# Appendix: Group V to group III ratio delivered by trichloride sources of InP

A stream of PCl$_3$ in hydrogen passes over an indium-bearing source and carries indium and phosphorus away as vapour. The ratio of phosphorus to indium atoms in this vapour follows from the conservation of chlorine, indium and phosphorus. Two sources are treated: solid InP, and liquid indium under an InP crust of steady amount. If a fraction $x$ of the HCl made from PCl$_3$ becomes InCl, the results are

$$
R_{\text{solid}}=1+\frac{1}{3x},\qquad R_{\text{crust}}=\frac{1}{3x}.
$$

## 1. Premises and conventions

All flows are molar flows, in moles per unit time. The inlet flow of PCl$_3$ is $F$. The flows of indium and phosphorus at the exit of the source zone, $J_{\text{In}}$ and $J_{\text{P}}$, count atoms, so that one mole of P$_4$ contributes four moles to $J_{\text{P}}$. The delivered ratio is

$$
R=\frac{J_{\text{P}}}{J_{\text{In}}}.
$$

The premises are these.

1. PCl$_3$ is the one inlet species that contains chlorine or phosphorus, and hydrogen reduces it completely to HCl and phosphorus vapour before the gas reaches the source.
2. Indium leaves the source zone as InCl. All chlorine leaves as InCl or HCl.
3. Phosphorus leaves as P$_4$ or P$_2$. None of it is deposited between the inlet and the exit except on the source itself.
4. The amounts of all species held in the gas of the source zone are constant in time.
5. The solid source consists of InP and stays stoichiometric as it is consumed: it builds up neither free indium nor free phosphorus.
6. The crusted source consists of liquid indium and an InP crust. The amount of InP in the crust is constant, and the melt contains no dissolved phosphorus. Section 6 replaces this last condition by a melt of fixed phosphorus content.

The conversion $x$ is the net fraction of the HCl formed in the reduction that leaves the zone as InCl. It lies in the range $0<x\le 1$. Its value may differ between the two sources; where they are compared below, the same $x$ is prescribed for both.

## 2. Reduction of the trichloride and the chlorine balance

With the phosphorus written as P$_4$, the reduction is

$$
\text{PCl}_3+\tfrac{3}{2}\,\text{H}_2\;\rightarrow\;3\,\text{HCl}+\tfrac14\,\text{P}_4 .
$$

Each side contains one phosphorus atom, three chlorine atoms and three hydrogen atoms. The reduction therefore supplies the source with an HCl flow $3F$ and a phosphorus atom flow $F$.

By the definition of $x$, the part $3xF$ of the HCl flow is converted to InCl. One InCl molecule contains one chlorine atom and one indium atom, hence

$$
J_{\text{In}}=3xF,\qquad J_{\text{HCl}}=3(1-x)F .
$$

The sum of the two flows is $3F$, which is the chlorine flow that entered. This step uses no property of the condensed source, so both expressions hold for solid InP and for the crusted melt.

## 3. The phosphorus balance

Let $N_{\text{P}}(t)$ be the amount of phosphorus atoms held in the condensed source. Phosphorus enters the zone at the rate $F$. What enters either leaves as vapour or is added to the source, because the gas content is constant. Conservation of phosphorus then gives

$$
J_{\text{P}}=F-\frac{dN_{\text{P}}}{dt}.
$$

Division by $J_{\text{In}}=3xF$ yields

$$
R=\frac{1}{3x}\left(1-\frac{1}{F}\frac{dN_{\text{P}}}{dt}\right).
$$

The two sources differ in $dN_{\text{P}}/dt$. A source that loses phosphorus raises the ratio above $1/(3x)$, and a source that takes up phosphorus lowers it.

## 4. Liquid indium with a steady crust

The crust holds a constant amount of InP and the melt holds no phosphorus. Thus $dN_{\text{P}}/dt=0$, and the phosphorus balance gives

$$
J_{\text{P}}=F,\qquad R_{\text{crust}}=\frac{1}{3x}.
$$

The gas touches InP in this case too, so it has to be shown where the phosphorus released from the crust goes. Three processes are distinguished, each with a rate in moles of indium per unit time:

- HCl removes InP from the crust at the rate $D$, by $\text{InP}+\text{HCl}\rightarrow\text{InCl}+\tfrac14\text{P}_4+\tfrac12\text{H}_2$.
- Indium from the melt combines with phosphorus from the vapour to form new crust at the rate $G$.
- HCl reacts directly with indium from the melt at the rate $E$, by $\text{In}+\text{HCl}\rightarrow\text{InCl}+\tfrac12\text{H}_2$.

The indium vapour comes from the first and third processes, the amount of crust changes through the first and second, and the phosphorus vapour is changed by the same two:

$$
D+E=3xF,\qquad G-D=0,\qquad J_{\text{P}}=F+D-G .
$$

The second equation inserted in the third gives $J_{\text{P}}=F$ for every division of the indium flow between $D$ and $E$. The phosphorus released by attack on the crust is matched by the phosphorus bound in new crust. The melt loses indium at the rate $G+E=D+E=3xF$, so the net material withdrawn from the source is indium.

The overall reaction per PCl$_3$ molecule, with phosphorus written as P$_4$, is

$$
\text{PCl}_3+3x\,\text{In}+\tfrac32(1-x)\,\text{H}_2\rightarrow 3x\,\text{InCl}+3(1-x)\,\text{HCl}+\tfrac14\,\text{P}_4 .
$$

## 5. Solid InP

The solid source has no melt that could replace the indium it loses. Let $N_{\text{In}}$ be the amount of indium in the solid. The inlet gas contains no indium, so all indium in the vapour comes from the solid:

$$
\frac{dN_{\text{In}}}{dt}=-J_{\text{In}}=-3xF .
$$

The solid stays stoichiometric, which means $N_{\text{P}}=N_{\text{In}}$ at all times. Differentiation gives

$$
\frac{dN_{\text{P}}}{dt}=-3xF .
$$

Inserted in the phosphorus balance, this yields

$$
J_{\text{P}}=F+3xF=(1+3x)F,
$$

and division by $J_{\text{In}}=3xF$ gives

$$
R_{\text{solid}}=\frac{1+3x}{3x}=1+\frac{1}{3x}.
$$

The term $1/(3x)$ is the phosphorus brought by the trichloride, and the term 1 is the phosphorus atom that accompanies each indium atom out of the solid. The overall reaction is

$$
\text{PCl}_3+3x\,\text{InP}+\tfrac32(1-x)\,\text{H}_2\rightarrow 3x\,\text{InCl}+3(1-x)\,\text{HCl}+\tfrac{1+3x}{4}\,\text{P}_4 .
$$

Its phosphorus count is $1+3x$ on both sides, its chlorine count is 3, its indium count is $3x$, and its hydrogen count is $3(1-x)$.

## 6. One formula for both sources

Let the net material withdrawn from a source contain $s$ phosphorus atoms per indium atom. The source then loses phosphorus at the rate $sJ_{\text{In}}=3sxF$, and the phosphorus balance becomes

$$
J_{\text{P}}=(1+3sx)F,\qquad R=s+\frac{1}{3x}.
$$

Pure indium has $s=0$ and returns $R_{\text{crust}}$. InP has $s=1$ and returns $R_{\text{solid}}$.

The formula also covers a melt with dissolved phosphorus. Suppose that the melt keeps a fixed ratio $\sigma$ of phosphorus to indium atoms while the amount of crust stays constant. The indium loss $3xF$ then comes entirely from a decrease of the melt, and the melt gives up phosphorus at the rate $3\sigma xF$. This is the case $s=\sigma$, so the crusted source delivers $\sigma+1/(3x)$.

## 7. A crust that is still growing

The steady crust is reached from a state with less crust. Let a run last for a time $t_r$ at constant $F$ and $x$, and let the phosphorus held by the source increase by $\Delta N_{\text{P}}$ during the run. Integration of the phosphorus balance gives the total phosphorus delivered, $Ft_r-\Delta N_{\text{P}}$. The total indium delivered is $3xFt_r$. The ratio of the totals is

$$
\bar R=\frac{1}{3x}\left(1-\frac{\Delta N_{\text{P}}}{F t_r}\right).
$$

If $\Delta N_{\text{P}}$ remains bounded as the run is prolonged, the second term in the bracket tends to zero and $\bar R$ tends to $1/(3x)$. A relaxation $N_{\text{P}}(t)=N_\infty(1-e^{-t/\tau})$ has this property, since its increase never exceeds $N_\infty$.

## 8. Reaction distributed along a solid source

The ratio at the exit does not require that the reaction take place at one point. Let $z$ run along a solid source of length $L$, and let $r(z)$ be the net flow of indium atoms from the solid to the gas per unit length. Where InP is redeposited, $r$ is negative. Each indium atom exchanged is accompanied by one phosphorus atom, so

$$
J_{\text{In}}(L)=\int_0^L r\,dz,\qquad J_{\text{P}}(L)=F+\int_0^L r\,dz .
$$

The integral equals $3xF$ by the definition of $x$, and the quotient is again $1+1/(3x)$ for any profile $r(z)$.

A model profile connects $x$ with the source length. Let the HCl be consumed irreversibly and in first order, with a decay length $\ell$:

$$
\frac{dJ_{\text{HCl}}}{dz}=-\frac{J_{\text{HCl}}}{\ell},\qquad J_{\text{HCl}}(0)=3F .
$$

The solution is $J_{\text{HCl}}=3Fe^{-z/\ell}$. Each HCl molecule consumed releases one indium atom, hence $r=(3F/\ell)e^{-z/\ell}$. Integration gives

$$
3xF=\int_0^L\frac{3F}{\ell}e^{-z/\ell}\,dz=3F\left(1-e^{-L/\ell}\right),\qquad x=1-e^{-L/\ell}.
$$

For this model the solid source therefore delivers

$$
R_{\text{solid}}=1+\frac{1}{3\left(1-e^{-L/\ell}\right)} .
$$

## 9. Consequences

**Bounds.** The function $1/(3x)$ decreases with $x$ and equals $1/3$ at $x=1$. For $0<x\le1$ it follows that

$$
R_{\text{crust}}\ge\tfrac13,\qquad R_{\text{solid}}\ge\tfrac43 ,
$$

with equality at complete conversion. The crusted source delivers fewer phosphorus than indium atoms when $x>1/3$. The solid source delivers more phosphorus than indium atoms at every $x$ in the range.

At which conversions does each source deliver more phosphorus than indium? The plot shows the atomic ratio $R$ against $x$ for solid InP and for crusted indium with a phosphorus-free melt. The curve of the crusted source falls below $R=1$ at $x=1/3$, whereas that of the solid source lies higher by 1 throughout and stays above this line up to complete conversion.

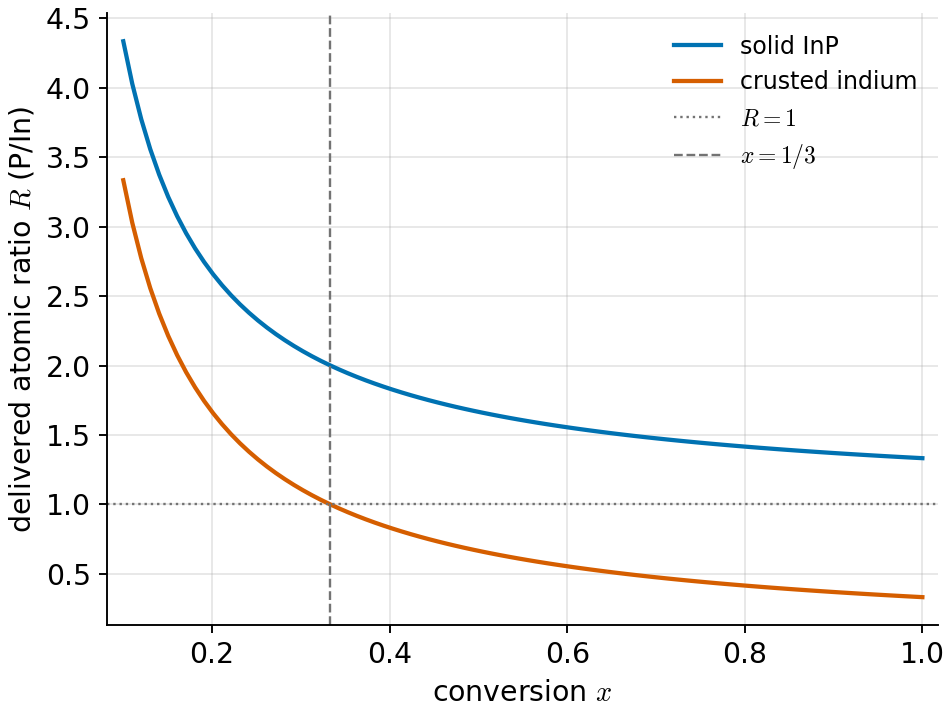

**Excess phosphorus.** The differences of the atom flows are

$$
(J_{\text{P}}-J_{\text{In}})_{\text{solid}}=F,\qquad (J_{\text{P}}-J_{\text{In}})_{\text{crust}}=(1-3x)F .
$$

If InP is deposited downstream from these atoms alone, its molar rate cannot exceed the smaller of the two atom flows. The bound is $3xF$ for the solid source and the smaller of $3xF$ and $F$ for the crusted source.

**Sensitivity to conversion.** Both ratios have the derivative $dR/dx=-1/(3x^2)$. The relative sensitivities are

$$
\frac{x}{R}\frac{dR}{dx}=-1\quad\text{(crust)},\qquad
\frac{x}{R}\frac{dR}{dx}=-\frac{1}{1+3x}\quad\text{(solid)}.
$$

A small relative change of $x$ thus changes the ratio of the solid source by a smaller relative amount, since $1+3x>1$.

**Counting molecules.** Let a fraction $w$ of the phosphorus atoms leave in P$_2$ and the rest in P$_4$. The number of phosphorus molecules per phosphorus atom is

$$
\frac{w}{2}+\frac{1-w}{4}=\frac{1+w}{4},
$$

so the ratio of phosphorus molecules to InCl molecules is $(1+w)R/4$. It depends on $w$, whereas the atomic ratio $R$ does not.

**Conversion from the mass loss.** Let $M_{\text{In}}$ and $M_{\text{P}}$ be the molar masses of the atoms. During a time $t_r$ at constant $F$ and $x$ the solid source loses $3xFt_r$ moles of InP, and its mass decreases by

$$
\Delta m=3xFt_r\,(M_{\text{In}}+M_{\text{P}}).
$$

Solving for $3x$ and inserting the result in $R_{\text{solid}}$ gives

$$
R_{\text{solid}}=1+\frac{F t_r\,(M_{\text{In}}+M_{\text{P}})}{\Delta m}.
$$

The delivered ratio is thereby determined by the trichloride flow, the duration and the mass loss. For the crusted source the material lost is indium, so $\Delta m=3xFt_rM_{\text{In}}$ and $R_{\text{crust}}=Ft_rM_{\text{In}}/\Delta m$.

## 10. Numerical illustration: PCl$_3$ over solid InP

A PCl$_3$ flow of 10⁻⁶ mol/s in hydrogen passes over a solid InP source of length 10 cm for 3600 s. The first-order model of Section 8 is used with an assumed decay length $\ell$ of 4 cm. The resulting conversion is

$x=1-e^{-L/\ell}$ = 0.918.

The ratio delivered by the solid source follows as

$R_{\text{solid}}=1+1/(3x)$ = 1.36.

The table lists the flows, together with those of a crusted indium source for which the same $x$ is prescribed.

| Quantity | Solid InP | Crusted indium |
|---|---|---|
| Indium atoms, mol/s | 2.75 × 10⁻⁶ | 2.75 × 10⁻⁶ |
| Phosphorus atoms, mol/s | 3.75 × 10⁻⁶ | 10⁻⁶ |
| Remaining HCl, mol/s | 2.46 × 10⁻⁷ | 2.46 × 10⁻⁷ |
| Atomic ratio $R$ | 1.36 | 0.363 |

With atomic masses of 114.818 amu for indium and 30.974 amu for phosphorus, the solid source loses 1.45 g of InP during the run. Inserted in the mass-loss formula of Section 9, this loss returns the ratio 1.36, in agreement with the value from the conversion. In this model the solid source delivers an excess of phosphorus atoms, while the crusted source at the same conversion delivers a deficit.